# Mixing ions of unequal charge: the higher-order electrostatic term from one screening shell

When two cations of different charge share a solution, Coulomb forces add a mixing term ${}^E\theta$ to the free energy. We obtain it in closed form by collapsing the screening cloud of an ion into a single charged shell. We then show that the diffuse cloud gives the same logarithmic dilute limit, and evaluate both for Na⁺ and Ca²⁺ in a model wet-process bath.

## Premises

The solvent is a continuum of relative permittivity $\varepsilon_r$ and density $\rho$ at temperature $T$. Ion $i$ has charge number $z_i$, molality $m_i$ and number density $n_i=\rho N_A m_i$. Ions of like sign interact as point charges. A hard core keeps cations and anions apart.

The ionic strength $I$, Bjerrum length $\ell_B$ and inverse Debye length $\kappa$ are

$$I=\tfrac12\sum_i m_iz_i^2,\qquad \ell_B=\frac{e^2}{4\pi\varepsilon_0\varepsilon_r k_BT},\qquad \kappa^2=8\pi\ell_B\rho N_A I .$$

With the Debye–Hückel coefficient $A_\phi=\tfrac13(2\pi\rho N_A\ell_B^3)^{1/2}$, we define

$$s=\kappa\ell_B=6A_\phi\sqrt I,\qquad x_{ij}=z_iz_js=6z_iz_jA_\phi\sqrt I .$$

At the scaled distance $y=\kappa r$, the screened pair energy in units of $k_BT$ is $u_{ij}=x_{ij}e^{-y}/y$.

Our last premise is Mayer's cluster expansion for ionic solutions, truncated after the pair term. The excess free energy in a volume $V$ is then

$$\frac{F^{ex}}{Vk_BT}=-\frac{\kappa^3}{12\pi}+2\pi\sum_{i,j}n_in_j\int_0^\infty h(u_{ij})\,r^2\,dr,\qquad h(u)=1-u+\frac{u^2}{2}-e^{-u}. \tag{1}$$

The sum runs over ordered pairs. For a cation–anion pair, $e^{-u}$ is replaced by zero inside the core.

We hold the volume per kilogram of solvent at $1/\rho$ and identify $F^{ex}$ with the excess Gibbs energy. For a solvent mass $w$, equation (1) becomes

$$\frac{G^{ex}}{wRT}=-4A_\phi I^{3/2}+\sum_{i,j}\lambda_{ij}(I)\,m_im_j . \tag{2}$$

Changing the variable from $r$ to $y$ gives, for ions of like sign,

$$\lambda_{ij}=\frac{z_iz_j}{4I}J(x_{ij}),\qquad J(x)=\frac1x\int_0^\infty h\!\left(\frac{xe^{-y}}{y}\right)y^2\,dy . \tag{3}$$

## Isolating the mixing term

Take cations 1 and 2 with chloride, labelled X. Electroneutrality requires $m_X=z_1m_1+z_2m_2$, which lets us regroup the pair sum:

$$\sum_{i,j}\lambda_{ij}m_im_j=2m_X(m_1B_1+m_2B_2)+2m_1m_2\,{}^E\theta_{12},$$

$$B_i=\lambda_{iX}+\frac{\lambda_{ii}}{2z_i}+\frac{z_i\lambda_{XX}}{2},\qquad {}^E\theta_{12}=\lambda_{12}-\frac{z_2}{2z_1}\lambda_{11}-\frac{z_1}{2z_2}\lambda_{22}.$$

Each $B_i$ is the coefficient of a single salt at the same ionic strength, and the hard cores enter through these coefficients. The remainder belongs to the mixture. Inserting (3) gives the general statement:

$${}^E\theta_{12}=\frac{z_1z_2}{4I}\left[J(x_{12})-\tfrac12J(x_{11})-\tfrac12J(x_{22})\right]. \tag{4}$$

For $z_1=z_2$ the three arguments coincide, so the term is zero whatever the form of $J$.

## The one-shell model

Replace the diffuse cloud in the pair integral by one thin spherical shell of radius $1/\kappa$ that carries the whole countercharge. Ion and shell form a spherical capacitor, and the pair energy becomes

$$u_s=x\left(\frac1y-1\right)\quad(y<1),\qquad u_s=0\quad(y\ge1).$$

This radius reproduces the potential of the diffuse cloud at the central ion, because $e^{-y}/y=1/y-1+O(y)$. The model therefore has no adjustable parameter.

Since $h(0)=0$, the region outside the shell contributes nothing. Inside, we use the energy $u$ as the variable, with $y=x/(x+u)$:

$$J_s(x)=\frac1x\int_0^1h(u_s)\,y^2\,dy=x^2\int_0^\infty\frac{h(u)}{(x+u)^4}\,du .$$

Now integrate by parts three times. The boundary terms vanish, because $h$, $h'$ and $h''$ are zero at $u=0$ and $h$ grows as $u^2$. With $h'''=e^{-u}$ we find

$$J_s(x)=\frac{x^2}{6}\int_0^\infty\frac{e^{-u}}{x+u}\,du=\frac{x^2}{6}\,g(x),\qquad g(x)=e^xE_1(x), \tag{5}$$

where $E_1(x)=\int_x^\infty e^{-t}\,dt/t$ is the exponential integral. In (4), the factor $x^2\propto I$ cancels the $1/I$, leaving the closed form

$${}^E\theta_{12}^{\,s}=\tfrac32A_\phi^2z_1z_2\left[z_1^2z_2^2\,g(x_{12})-\tfrac12z_1^4\,g(x_{11})-\tfrac12z_2^4\,g(x_{22})\right]. \tag{6}$$

**Sign.** The integrand of (5) obeys

$$\left(x\frac{d}{dx}\right)^2\frac{x^2}{x+u}=\frac{x^2(x^2+3xu+4u^2)}{(x+u)^3}>0,$$

so $J_s$ is strictly convex in $\ln x$. Because $\ln x_{12}$ lies midway between $\ln x_{11}$ and $\ln x_{22}$, the bracket in (4) is negative. In the shell model, unequal cation charges thus give a negative mixing term at every ionic strength.

## The dilute limit

For small $x$, $g(x)=-\ln x-\gamma_E+O(x\ln x)$, where $\gamma_E$ is Euler's constant. The pair function then has the form

$$J\simeq-\frac{x^2}{6}(\ln x+C), \tag{7}$$

with $C=\gamma_E$ for the shell. The logarithm comes from the range $x\ll y\ll1$. There $h\simeq x^3/6y^3$, so the integrand of $J_s$ is $x^2/6y$.

Insert (7) into (4) and use $z_1^2z_2^2-\tfrac12z_1^4-\tfrac12z_2^4=-\tfrac12(z_1^2-z_2^2)^2$. For unequal charges, with all three $x_{ij}\ll1$,

$${}^E\theta_{12}\simeq\tfrac38A_\phi^2z_1z_2(z_1^2-z_2^2)^2\left[\ln(36A_\phi^2I)+2C+4\,\frac{z_1^2\ln z_1-z_2^2\ln z_2}{z_1^2-z_2^2}\right]. \tag{8}$$

As $I\to0$, with $I$ expressed in mol/kg inside the logarithm, the leading term is

$$\boxed{{}^E\theta_{12}\simeq\tfrac38A_\phi^2\,z_1z_2\,(z_1^2-z_2^2)^2\ln I} \tag{9}$$

The coefficient ${}^E\theta_{12}$ diverges, but its contribution $2m_1m_2\,{}^E\theta_{12}$ to (2) vanishes as $I^2\ln I$ at fixed mixing ratio.

## Comparison with the diffuse cloud

For the diffuse energy $u=xe^{-y}/y$, the inequality $e^{-y}\ge1-y$ gives $u\ge u_s\ge0$. Also, $0\le h'(u)\le u^2/2$ for $u\ge0$. Together these imply

$$0\le h(u)-h(u_s)\le\frac{u^3-u_s^3}{6}.$$

Multiplying by $y^2/x$ and integrating gives a bound for every $x>0$:

$$0\le J(x)-J_s(x)\le\frac{Dx^2}{6}, \tag{10}$$

$$D=\int_0^1\frac{e^{-3y}-(1-y)^3}{y}\,dy+\int_1^\infty\frac{e^{-3y}}{y}\,dy=\frac{11}{6}-\gamma_E-\ln3 .$$

Numerically, $D$ = 0.158. The bound contains no logarithm, so **the diffuse cloud has the same limit (9) as the single shell**.

Since $h(u)/u^3\to1/6$ for small $u$, dominated convergence gives $(J-J_s)/x^2\to D/6$ as $x\to0$. Equations (7) and (8) therefore hold for the diffuse cloud with $C=\gamma_E-D$ = 0.420, in place of the shell's 0.577.

For numerical work, one integration by parts turns (3) into

$$J(x)=\frac13\int_0^\infty\left(u-1+e^{-u}\right)y(1+y)\,e^{-y}\,dy,\qquad u=\frac{xe^{-y}}{y}. \tag{11}$$

## Na⁺ and Ca²⁺ in a model chloride bath

Take $z_1=1$ and $z_2=2$ at $T$ = 298 K and $I$ = 0.1 mol/kg. We assume $\varepsilon_r$ = 78 and $\rho$ = 1000 kg/m³, so the results below belong to this model solvent.

The Bjerrum length is 0.719 nm and the shell radius is 0.959 nm. The Debye–Hückel coefficient is $A_\phi$ = 0.395 $(\mathrm{kg/mol})^{1/2}$. All three pairs satisfy the bound (10):

| Pair | $x$ | $J_s$, shell | $J$, diffuse | $J-J_s$ | $Dx^2/6$ |
|---|---|---|---|---|---|
| Na⁺–Na⁺ | 0.750 | 0.0675 | 0.0779 | 0.010 | 0.015 |
| Na⁺–Ca²⁺ | 1.50 | 0.168 | 0.202 | 0.034 | 0.059 |
| Ca²⁺–Ca²⁺ | 3.00 | 0.393 | 0.493 | 0.10 | 0.24 |

For these charges, (6) and (8) reduce to

$${}^E\theta_{12}^{\,s}=3A_\phi^2\left[4g(2s)-\tfrac12g(s)-8g(4s)\right],$$

$${}^E\theta_{12}\simeq\tfrac{27}{4}A_\phi^2\left[\ln(36A_\phi^2I)+2C+\tfrac{16}{3}\ln2\right].$$

The limiting slope against $\ln I$ is 1.05 kg/mol. The next table follows ${}^E\theta_{12}$, in kg/mol, as the bath is diluted.

| $I$ (mol/kg) | Shell, (6) | Shell limit, (8) | Diffuse, (4) | Diffuse limit, (8) |
|---|---|---|---|---|
| 0.1 | -0.311 | 4.51 | -0.419 | 4.18 |
| 10⁻⁴ | -3.53 | -2.78 | -3.83 | -3.11 |
| 10⁻⁶ | -7.76 | -7.63 | -8.09 | -7.96 |
| 10⁻⁸ | -12.51 | -12.49 | -12.84 | -12.82 |

On dilution each model approaches its limiting form. The diffuse value minus the shell value tends to the constant $-\tfrac{27}{2}DA_\phi^2$ = −0.332 kg/mol.

At $I$ = 0.1 mol/kg the shell gives the same sign as the diffuse cloud and 74 percent of its magnitude. The limiting form (8) has the opposite sign there. Its premise $x_{ij}\ll1$ is not met, since $x_{22}$ = 3.00, so this bath requires the full expression (4).

The ionic strength $I$ runs along a logarithmic axis in the figure, which shows ${}^E\theta_{12}$ for Na⁺ and Ca²⁺ in both models, together with the limiting forms (8), at $T$ = 298 K in the model solvent. On dilution the full curves approach two parallel straight lines of slope 1.05 kg/mol against $\ln I$. With rising $I$ the full curves stay negative and flatten toward zero, whereas the limiting forms change sign, at 0.0014 mol/kg for the shell and 0.0019 mol/kg for the diffuse cloud.

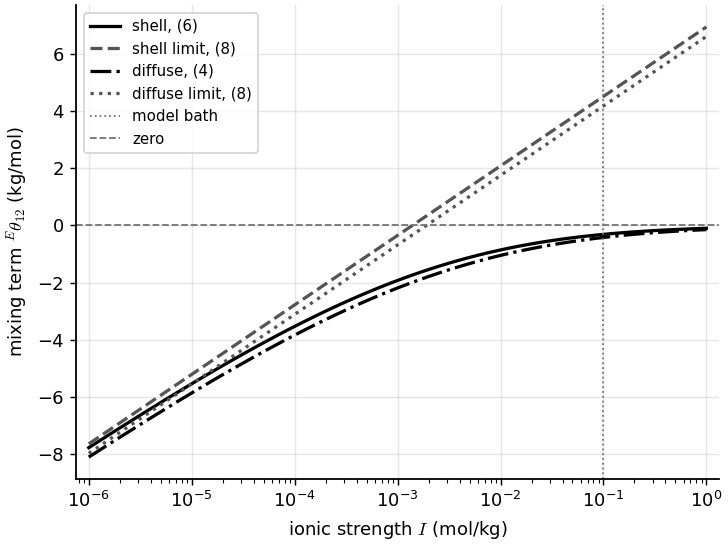

**Effect on calcium activity.** The logarithm of the activity coefficient $\gamma_2$ is the derivative of (2) with respect to $m_2$. For a trace of calcium in sodium chloride, $m_2\to0$ and $m_1=I$, so the mixing term contributes

$$\Delta\ln\gamma_2=2I\;{}^E\theta_{12}.$$

At $I$ = 0.1 mol/kg, this multiplies the activity coefficient built from the Debye–Hückel and single-salt terms by 0.940 in the shell model and by 0.920 for the diffuse cloud. In both descriptions, unsymmetrical mixing lowers the activity of trace calcium in the model bath.